Result to be derived

The dipole (Mie) plasmon of an electron gas in a hard-wall sphere of radius R decays into particle-hole pairs at the rate

Γ = (3v_F/4R) g(ν),   ν = ħω_M/E_F,

where v_F is the Fermi velocity, E_F the Fermi energy and ω_M the Mie frequency. The function g tends to 1 for ħω_M ≪ E_F.

Premises

P1. N electrons of mass m, charge −e and mean density n move in a potential that is zero for r < R and infinite for r > R. This wall stands for the whole static Kohn–Sham potential. The temperature is zero, and closed shells are filled up to E_F, measured from the bottom of the well.

P2. The positive background is uniform and rigid and has the relative permittivity ε_d. The surrounding matrix has the relative permittivity ε_m. Both are real and independent of frequency. The fields are electrostatic, which requires √ε_m ω_M R/c ≪ 1.

P3. The response is linear and is treated in the time-dependent Hartree approximation, with no exchange-correlation kernel. The induced potential is taken to be that of a rigid shift of the electron gas by its centre-of-mass coordinate Z.

P4. The coupling of the mode to particle-hole pairs is kept to lowest order, with Γ ≪ ω_M. The model has no other decay channel.

P5. The sphere is large in the sense k_F R ≫ 1 and a = ω_M R/v_F ≫ 1, where k_F is the Fermi wave number. Sums over levels are replaced by integrals over mean level densities, except in Steps 8 and 9, where the discreteness is restored.

Conventions

SI units are used, and the time dependence is exp(−iωt). Γ is the decay rate of the energy of the mode, so the amplitude decays as exp(−Γt/2). The label h denotes an occupied orbital and p an empty one, spin included. We write ω_ph = (E_p − E_h)/ħ and z_ph = ⟨p|z|h⟩.

To leading order in k_F R the Fermi-gas relations hold: E_F = ħ²k_F²/2m, v_F = ħk_F/m and n = k_F³/3π². Multiplying n by the volume of the sphere gives

N = 4(k_F R)³/(9π).   (1)

Step 1. The centre-of-mass mode

Shift the electron gas by a small distance Z along the z axis. The interior stays neutral, and the surface acquires the charge density σ = −enZ cos θ. The solution of Laplace's equation with this angular dependence that is regular at the origin, vanishes at infinity and is continuous at r = R is

φ = −ℰ r cos θ for r < R,   φ = −ℰ R³ cos θ/r² for r > R.

Here ℰ is the uniform field inside. The radial field at the surface is ℰ cos θ on the inner side and −2ℰ cos θ on the outer side. The jump of the normal displacement field equals σ:

−ε₀(2ε_m + ε_d) ℰ cos θ = −enZ cos θ.

Hence ℰ = enZ/[ε₀(ε_d + 2ε_m)]. Each electron feels the restoring force −eℰ = −mω_M² Z, with

ω_M² = ω_p²/(ε_d + 2ε_m),   ω_p² = ne²/(ε₀m).   (2)

The centre of mass is therefore an oscillator of mass Nm and frequency ω_M. Let D = NZ be the expectation value of the sum of the z coordinates of all electrons. The induced potential energy of one electron is

δv = mω_M² Z z = κDz,   κ = mω_M²/N.   (3)

Step 2. The width from the response function

Let an external force F along z act on every electron. For independent electrons D = χ₀F, and first-order time-dependent perturbation theory gives

χ₀(ω) = (1/m) Σ_ph f_ph/(ω_ph² − ω²),   f_ph = 2mω_ph|z_ph|²/ħ,   (4)

where ω has an infinitesimal positive imaginary part. By the Thomas–Reiche–Kuhn sum rule, the oscillator strengths from one orbital to all others add up to 1. Transitions between two occupied orbitals cancel in pairs, because f changes sign when the two are exchanged. Thus Σ_ph f_ph = N.

By (3), the total force on an electron is F − κD. Self-consistency means D = χ₀(F − κD), so the interacting response, defined by D = χF, is

χ = χ₀/(1 + κχ₀).   (5)

To separate the free motion of the centre of mass, insert into (4) the identity

1/(ω_ph² − ω²) = −(1/ω²)[1 − ω_ph²/(ω_ph² − ω²)]

and use the sum rule:

χ₀ = −[N/(mω²)] (1 − Π),   Π(ω) = (1/N) Σ_ph f_ph ω_ph²/(ω_ph² − ω²).   (6)

Equation (5) becomes

χ = (N/m)(1 − Π)/[ω_M²(1 − Π) − ω²].   (7)

For Π = 0 the whole oscillator strength N lies in one undamped line at ω_M. To first order in Π (P4), the pole moves to ω = ω_M[1 − Π(ω_M)/2]. The real part of Π shifts the line. Writing the imaginary part of the pole as −Γ/2 gives Γ = ω_M Im Π(ω_M). Near the pole, Im χ is then a Lorentzian whose full width at half maximum in energy is ħΓ.

For ω > 0,

Im[1/(ω_ph² − ω²)] = (π/2ω) δ(ω − ω_ph).

It follows that Γ = (πω_M²/2N) Σ_ph f_ph δ(ω_M − ω_ph). Inserting f_ph and passing to a delta function of energy, we obtain

Γ = (πmω_M³/N) W,   W = Σ_ph |z_ph|² δ(ħω_M − E_p + E_h).   (8)

Step 3. The same width from the golden rule

Quantise the oscillator of Step 1:

Z = Z₀(b + b†),   Z₀² = ħ/(2Nmω_M),

where b annihilates a plasmon. The potential (3) connects the state with one plasmon and an unexcited Fermi sea to the state with no plasmon and one pair (p, h). The matrix element is mω_M² Z₀ z_ph. For a continuum of final states (P5), Fermi's golden rule gives

Γ = (2π/ħ)(mω_M² Z₀)² W = (πmω_M³/N) W.

This is (8). The width of the Hartree pole is thus the golden-rule rate at which one quantum of the centre-of-mass mode turns into one pair, and the problem is reduced to the pair sum W.

Step 4. Dipole matrix elements of the hard-wall sphere

The orbitals are [u(r)/r] Y_lμ(θ, ϕ), with u = A r j_l(kr), j_l(kR) = 0 and E = ħ²k²/2m. Here j_l is a spherical Bessel function and μ the magnetic quantum number. At a zero of j_l the normalisation integral is

∫₀^R j_l(kr)² r² dr = (R³/2) j_l′(kR)².

The slope at the wall is u′(R) = A R k j_l′(kR). Eliminating A gives

u′(R)² = 2k²/R,

whatever the value of l.

For a one-electron Hamiltonian H with potential V, the commutator [H, z] equals −iħp_z/m, and therefore [H, [H, z]] = (ħ²/m) ∂V/∂z. Between two eigenstates this reads

(E_p − E_h)² z_ph = (ħ²/m) ⟨p|∂V/∂z|h⟩.   (9)

The right side contains the force of the wall. To evaluate it, take a step of finite height V₀ at r = R and let V₀ grow without bound. For the step,

∂V/∂z = V₀ δ(r − R) cos θ.

Outside the sphere u decays as exp(−qr), with q² → 2mV₀/ħ². Continuity of u′/u then gives u(R) → −u′(R)/q, so that

V₀ u_p(R) u_h(R) → (ħ²/2m) u_p′(R) u_h′(R).

By the slope found above, the modulus of this limit is ħ²k_p k_h/(mR) = 2√(E_p E_h)/R.

Write z_ph as the radial integral r_ph = ∫₀^R u_p r u_h dr times the angular matrix element of cos θ. Where the angular element is nonzero, (9) yields

|r_ph| = (2ħ²/mR) √(E_p E_h)/(E_p − E_h)².   (10)

The operator cos θ conserves μ and spin and changes l by ±1, with

|⟨l+1, μ|cos θ|l, μ⟩|² = [(l + 1)² − μ²]/[(2l + 1)(2l + 3)].

Sum over μ from −l to l, using Σμ² = l(l + 1)(2l + 1)/3. The downward transition follows from the upward one on replacing l by l − 1. The angular weights are

(l + 1)/3 for l → l + 1,   l/3 for l → l − 1.   (11)

Step 5. The mean level density at fixed angular momentum

Put L = l + 1/2. In the WKB approximation with the Langer replacement of l(l + 1) by L², the radial wave number is √(k² − L²/r²), and the inner turning point lies at r = L/k. The phase accumulated between that point and the wall is

Φ = ∫ √(k² − L²/r²) dr = √(k²R² − L²) − L arccos(L/kR).   (12)

The turning point adds the phase π/4, and the wall requires a node. The levels therefore satisfy

Φ + π/4 = πn_r,   n_r = 1, 2, …

Differentiating (12) gives

∂Φ/∂k = √(k²R² − L²)/k,   ∂Φ/∂L = −arccos(L/kR).

Since dk/dE = k/2E, the number of radial levels per unit energy, for fixed l, μ and spin, is

ρ_L(E) = (1/π) ∂Φ/∂E = √(k²R² − L²)/(2πE)   (13)

for L < kR. It is zero for L > kR.

Step 6. The pair sum

Let E be the energy of the hole. The delta function in (8) fixes the energy of the particle at E′ = E + ħω_M. The hole must lie below E_F and the particle above it, so E runs from max(0, E_F − ħω_M) to E_F.

To leading order in 1/(k_F R), the level density of the particle at l ± 1 equals that at l. The two weights (11) then add up to (2l + 1)/3 = 2L/3, and the sum over l becomes an integral over L from 0 to kR, where k belongs to the hole. With a factor 2 for spin and with (10),

W = 2 ∫dE ∫dL (2L/3) ρ_L(E) ρ_L(E′) (2ħ²/mR)² EE′/(ħω_M)⁴.   (14)

Introduce the dimensionless variables x = E/E_F and y = L²/(k_F R)². Then

dE = E_F dx,   2L dL = (k_F R)² dy,

E ρ_L(E) = (k_F R/2π) √(x − y),

E′ ρ_L(E′) = (k_F R/2π) √(x + ν − y).

The factor EE′ from the matrix element has cancelled the denominators of the two level densities. The variable x runs from x₀ = max(0, 1 − ν) to 1, and y runs from 0 to x. Define

g(ν) = (2/ν) ∫_{x₀}^1 dx ∫₀^x dy √[(x − y)(x + ν − y)].   (15)

Collecting the constants, and using ħ⁴k_F⁴/m² = 4E_F² and νE_F = ħω_M,

W = (2/3)(2ħ²/mR)² [E_F/(ħω_M)⁴] [(k_F R)⁴/4π²] (νg/2)

= 4R²E_F² g/[3π²(ħω_M)³].

In (8) the factor ω_M³ cancels, which leaves

Γ = 4mR²E_F² g/(3πNħ³).

Finally insert N from (1) and E_F² = ħ⁴k_F⁴/4m². The coefficient of g becomes 3ħk_F/(4mR), so that

Γ = (3v_F/4R) g(ħω_M/E_F).   (16)

At fixed density and permittivities, ν does not depend on R. The law Γ ∝ 1/R then arises because the pair sum W grows as the surface, R², while the mass Nm of the oscillator grows as the volume, R³. The permittivities enter (16) through the argument of g.

Step 7. The function g

In the inner integral of (15) put t = x − y, and abbreviate s = √[x(x + ν)]. Then

I(x) = ∫₀^x √[t(t + ν)] dt = (1/4)[(2x + ν)s − ν² arsinh √(x/ν)].

This is verified by differentiation, using ds/dx = (2x + ν)/2s and d[arsinh √(x/ν)]/dx = 1/2s, together with I(0) = 0. The same two derivatives show that

K(x) = s³/6 + ν²s/8 − (ν²/8)(2x + ν) arsinh √(x/ν)

satisfies dK/dx = I and K(0) = 0. Therefore

g(ν) = (2/ν)[K(1) − K(x₀)].   (17)

For ν < 1, g is twice the average of I over the interval 1 − ν < x < 1. For ν ≪ 1, expansion at fixed x gives

I = x²/2 + νx/2 + ν²/16 − (ν²/8) ln(4x/ν) + O(ν³).

The average of x² over the interval is 1 − ν + ν²/3, and that of x is 1 − ν/2. In the logarithm x may be set to 1 at this order. The terms linear in ν cancel, and

g = 1 − (ν²/4)[ln(4/ν) + 1/6] + higher orders in ν.   (18)

Hence g → 1 and Γ → 3v_F/4R for ħω_M ≪ E_F. Since a = νk_F R/2, this limit is compatible with P5 in the range 1/(k_F R) ≪ ν ≪ 1.

The function g, which is the width in units of 3v_F/4R, is plotted against ν from the full result (17) and from the expansion (18). It falls steadily from 1 as ν grows, and the expansion follows it closely up to about ν = 1 before dropping well below it. The vertical line marks the silver model of Step 10, where ν = 0.558 and g = 0.835.

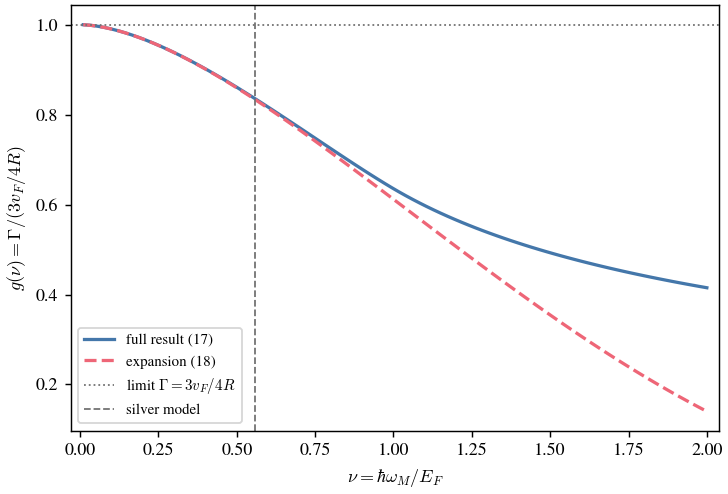

Step 8. Discrete levels: fragmentation

Now keep the sum in (4) discrete. Collect all pairs of the same frequency into one line, of frequency ω_j and total strength f_j > 0. By (5), the poles Ω of χ satisfy 1 + κχ₀ = 0, that is

(ω_M²/N) Σ_j f_j/(Ω² − ω_j²) = 1.   (19)

Between two neighbouring lines the left side falls monotonically from +∞ to −∞ as Ω² increases. Each such interval therefore contains one real root.

At a root χ₀ = −1/κ. Expanding the denominator of (5) to first order in ω² − Ω² gives χ ≈ f_Ω/[m(Ω² − ω²)], with the strength

f_Ω = (N²/ω_M⁴) / Σ_j [f_j/(Ω² − ω_j²)²].   (20)

Every root carries a positive strength. The plasmon is thus divided among sharp lines, which is its fragmentation. A Lorentzian of width Γ describes their envelope when many lines fall within that width.

To count them, note that a line is specified by the radial and orbital quantum numbers of the hole and of the particle, while μ and spin label degenerate pairs. With the two branches l → l ± 1, the mean number of lines per unit energy at ħω_M is

ρ_lines = 2 ∫dE ∫dL ρ_L(E) ρ_L(E′).

Substituting L = k_F R λ and using (13),

ρ_lines = (k_F R)³ w(ν)/(2π²E_F),

w(ν) = ∫_{x₀}^1 dx ∫₀^{√x} dλ √[(x − λ²)(x + ν − λ²)]/[x(x + ν)].

Equation (16) can be written ħΓ = 3E_F g/(2k_F R). The number of lines within the width is therefore

N_Γ = ħΓ ρ_lines = 3 g w (k_F R)²/(4π²).   (21)

It decreases as R² when the sphere shrinks. The continuum of P5 requires N_Γ ≫ 1. When N_Γ is of order 1, the resonance consists of a few separate lines, given by (19) and (20).

Step 9. Discrete levels: oscillations about the 1/R law

Apply Poisson's summation formula to the quantisation condition of Step 5. The discrete level density at fixed l becomes

Σ δ(E − E_level) = ρ_L(E) {1 + 2 Σ_{j≥1} cos[j(2Φ + π/2)]},   (22)

where the sum on the left runs over n_r. The pair sum contains one such factor for the hole and one for the particle. The product of the two leading terms gives (16), and the other products oscillate.

The product of the two terms with j = 1 contains 2 cos[2(Φ_p − Φ_h)]. We evaluate the contribution δΓ of this term to the golden-rule sum, under the further premises ν ≪ 1 and aν ≪ 1. These allow the phase difference to be linearised at the Fermi level, because the terms of second order in the energy are of order k_F R ν² = 2aν.

Put L = k_F R cos β, with 0 < β < π/2. The derivatives in Step 5 become ∂Φ/∂k = R sin β and ∂Φ/∂L = −β. With k_p − k_h = ω_M/v_F and l → l ± 1,

Φ_p − Φ_h = a sin β ∓ β.

For ν ≪ 1, the normalised weight of y in (15) is 2(1 − y) dy. Since y = cos²β, this weight is 4 sin³β cos β dβ, and each branch carries half of it. The two branches combine as

cos(2a sin β − 2β) + cos(2a sin β + 2β) = 2 cos(2a sin β) cos 2β.

With t = sin β and cos 2β = 1 − 2t², we find

δΓ/Γ = ∫₀¹ 8t³(1 − 2t²) cos(2at) dt.   (23)

Integration by parts gives the boundary term −(4/a) sin 2a at t = 1. A second integration by parts shows that the remainder is of order 1/a². For a ≫ 1, therefore,

δΓ ≈ −[3v_F²/(ω_M R²)] sin(2ω_M R/v_F).   (24)

This contribution oscillates in R with the period πv_F/ω_M. Its amplitude relative to (16) is 4/a, which grows as 1/R when the sphere shrinks.

Equation (16) is thus the mean width, valid under P1 to P5 with N_Γ ≫ 1. The discrete levels split the resonance according to (19) and add oscillating terms such as (24) to the mean.

Step 10. Numerical illustration

Consider a model of a silver particle of radius R = 2 nm in glass. Its assumed parameters are the electron density n = 6 × 10²⁸ m⁻³, the free-electron mass for m, the background permittivity ε_d = 4 and the matrix permittivity ε_m = 2.25. The results below are those of this model.

The Fermi-gas relations and (1) give

k_F = 12.1 nm⁻¹,   E_F = 5.59 eV,

v_F = 1.40 × 10⁶ m/s,   N = 2010.

Equation (2) gives ħω_p = 9.10 eV and the unshifted Mie energy ħω_M = 3.12 eV. Hence ν = 0.558, which is below 1, and x₀ = 1 − ν = 0.442.

In (17), K(1) = 0.2630 and K(x₀) = 0.0298, so that g = 0.835. The prefactor of (16) is 3ħv_F/4R = 0.346 eV.

The quantities that the premises require to be large are

k_F R = 24.2,   a = 6.76,   N_Γ = 13.4.

The last follows from (21) with w = 0.361 and corresponds to a mean line spacing of 21.5 meV. The quantities required to be small are

Γ/ω_M = 0.093,   √ε_m ω_M R/c = 0.047.

At the same density and permittivities, (21) reaches one line per width at the radius R/√N_Γ = 0.55 nm, which sets the size scale of resolved fragmentation in the model.

For R = 2 nm, equation (16) gives the energy decay time 1/Γ = 2.28 fs and the mean Landau damping width

ħΓ = 0.627 ħv_F/R = 0.289 eV.